## Statement

Two equal elastic arms of thickness $h$ and width $b$ are separated over a crack length $a$ and joined ahead of the crack by an interface of stiffness $k$ per area. Opposite forces $P$ pull the arm ends apart. The energy release rate is

$$
G=\frac{12P^2a^2}{E'b^2h^3}\left(1+\frac{1}{qa}\right)^2,\qquad q^4=\frac{6k}{E'h^3}.
$$

The interface acts as an added crack length $1/q$: the formula equals that for a rigid interface with $a$ replaced by $a+1/q$.

## Premises and conventions

1. Each arm is an Euler–Bernoulli beam with small slopes and bending stiffness $D=E'bh^3/12$. Here $E'$ is Young's modulus $E$ for zero transverse stress, and $E/(1-\nu^2)$ for zero transverse strain, with $\nu$ Poisson's ratio.
2. The coordinate $x$ runs along the arms. The crack tip is at $x=0$, the loads act at $x=-a$, and the bonded part occupies $x>0$ without end.
3. The upper arm deflects by $w(x)$ upward and the lower arm by the same amount downward. The opening is therefore $\delta=2w$.
4. The interface transmits a normal traction $\sigma=k\delta$, in tension and in compression. Its stiffness $k$ refers to the full opening $\delta$, not to the deflection of one arm.
5. $P$ is the total force on one arm, not a force per width. Loading is slow, and the response at fixed $a$ is linear and elastic.
6. $G$ is the potential energy released per new crack area $b\,\mathrm da$.

## Proof

### Step 1: beam equations

The interface pulls the upper arm down with a force per length $b\sigma=2kbw$. Force and moment balance of a beam element give

$$
Dw''''=0\quad(-a<x<0),\qquad Dw''''+2kbw=0\quad(x>0).
$$

Dividing the second equation by $D$ gives the coefficient

$$
\frac{2kb}{D}=\frac{24k}{E'h^3}=4q^4,
$$

so that $w''''+4q^4w=0$ in the bonded part.

In the free part, the bending moment grows linearly from zero at the load:

$$
Dw''(x)=P(x+a).
$$

No concentrated force or moment acts at the tip, so $w$, $w'$, $w''$ and $w'''$ are continuous there. Hence

$$
Dw''(0)=Pa,\qquad Dw'''(0)=P.
$$

### Step 2: deflection of the bonded part

The trial function $e^{rx}$ requires $r^4=-4q^4$, with roots $r=q(\pm1\pm i)$. The deflection must stay bounded as $x\to\infty$, which excludes the roots with positive real part. Thus

$$
w=e^{-qx}\left(A\cos qx+B\sin qx\right).
$$

Differentiation gives, at $x=0$,

$$
w'(0)=q(B-A),\qquad w''(0)=-2q^2B,\qquad w'''(0)=2q^3(A+B).
$$

The two tip conditions then fix the constants:

$$
B=-\frac{Pa}{2Dq^2},\qquad A=\frac{P}{2Dq^3}-B=\frac{P(1+qa)}{2Dq^3}.
$$

The deflection and slope at the tip are therefore

$$
w(0)=\frac{P(1+qa)}{2Dq^3},\qquad w'(0)=-\frac{P(1+2qa)}{2Dq^2}.
$$

Integrating the beam equation over the bonded part, once directly and once after multiplication by $x$, gives the balances

$$
2kb\int_0^\infty w\,\mathrm dx=P,\qquad 2kb\int_0^\infty xw\,\mathrm dx=-Pa.
$$

The second integral is negative, so part of the interface is in compression. This is why premise 4 includes both signs of traction.

### Step 3: compliance

Taylor's formula with integral remainder, taken from the tip to the load, reads

$$
w(-a)=w(0)-a\,w'(0)+\int_{-a}^{0}(x+a)\,w''(x)\,\mathrm dx.
$$

With $w''=P(x+a)/D$ and the substitution $s=x+a$, the integral is

$$
\frac PD\int_0^a s^2\,\mathrm ds=\frac{Pa^3}{3D}.
$$

Inserting the tip values gives

$$
\begin{aligned}
w(-a)&=\frac PD\left[\frac{a^3}{3}+\frac{1+qa}{2q^3}+\frac{a(1+2qa)}{2q^2}\right]\\
&=\frac PD\left[\frac{a^3}{3}+\frac{a^2}{q}+\frac{a}{q^2}+\frac{1}{2q^3}\right].
\end{aligned}
$$

The load points separate by $\Delta=2w(-a)$. The compliance $C=\Delta/P$ is

$$
C=\frac2D\left[\frac{a^3}{3}+\frac{a^2}{q}+\frac{a}{q^2}+\frac{1}{2q^3}\right].
$$

### Step 4: energy release rate

Slow linear loading stores the energy $U=P\Delta/2$ in the arms and interface together. At fixed load the potential energy is

$$
\Pi=U-P\Delta=-\tfrac12P^2C.
$$

Therefore

$$
G=-\frac1b\left(\frac{\partial\Pi}{\partial a}\right)_P=\frac{P^2}{2b}\frac{\mathrm dC}{\mathrm da}.
$$

Since $q$ does not depend on $a$,

$$
\frac{\mathrm dC}{\mathrm da}=\frac2D\left(a^2+\frac{2a}{q}+\frac1{q^2}\right)=\frac2D\left(a+\frac1q\right)^2.
$$

It follows that

$$
G=\frac{P^2}{bD}\left(a+\frac1q\right)^2=\frac{12P^2a^2}{E'b^2h^3}\left(1+\frac1{qa}\right)^2.
$$

This proves the statement. $\blacksquare$

## Consequences

**Rigid limit.** As $k\to\infty$ at fixed $a$, $1/q\to0$ and

$$
G\to G_0=\frac{12P^2a^2}{E'b^2h^3}.
$$

For finite $k$,

$$
\frac{G}{G_0}-1=\frac{2}{qa}+\frac1{(qa)^2}>0,
$$

so the rigid formula gives too small a value at the same load and crack length.

How quickly does the excess of $G$ over $G_0$ fade as the crack grows relative to the added length $1/q$? The plot shows $G/G_0-1$ against $qa$, together with its leading term $2/(qa)$; in these variables one curve holds for all loads, arms and interface stiffnesses. At $qa=1$ the excess is three times $G_0$ itself, while for long cracks the two curves merge and the excess falls only as the inverse of the crack length.

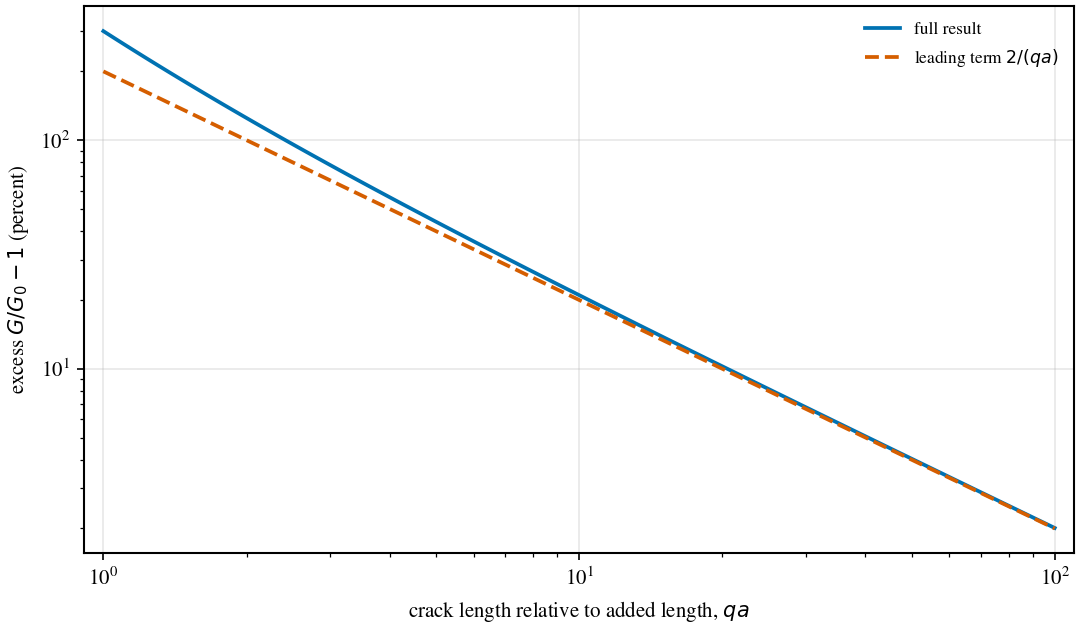

**Energy at the tip.** The tip opening is $\delta_0=2w(0)=P(1+qa)/(Dq^3)$. Using $k=2q^4D/b$,

$$
\tfrac12k\delta_0^2=\frac{P^2(1+qa)^2}{bDq^2}=G.
$$

The energy release rate thus equals the elastic energy per area of the interface at the crack tip.

## Numerical illustration

Consider a model of two glass beams joined by square benzocyclobutene posts. The arms have $h=$ 0.2 mm and $b=$ 2 mm, the crack length is $a=$ 5 mm, and the load is $P=$ 0.03 N. The posts have side $d=$ 10 µm, height $t=$ 20 µm and pitch $p=$ 80 µm in both directions. The assumed moduli are $E'=$ 70 GPa for the arms and $E_p=$ 3 GPa for the posts.

Each post is taken in uniaxial stress between locally rigid faces. An opening $\delta$ then produces the strain $\delta/t$ and the post stress $E_p\delta/t$. Averaging this stress over a pitch cell of area $p^2$ gives

$$
k=\frac{d^2}{p^2}\frac{E_p}{t}.
$$

The results follow in order:

| Quantity | Value |
|---|---:|
| Interface stiffness $k$ | 2.34 × 10¹² N/m³ |
| Added crack length $1/q$ | 0.447 mm |
| Product $qa$ | 11.2 |
| Rigid-interface value $G_0$ | 0.121 J/m² |
| Factor $(1+1/(qa))^2$ | 1.19 |
| Energy release rate $G$ | 0.143 J/m² |

The length $1/q$ exceeds twice the arm thickness and five times the post pitch. The first inequality concerns the beam premise, the second the replacement of separate posts by a continuous interface.

The tip opening is $\delta_0=\sqrt{2G/k}=$ 0.349 µm, which corresponds to a post strain of 1.75 percent. In this model, the compliant interface raises the energy release rate by 18.7 percent above the rigid-interface value, to $G=$ 0.143 J/m².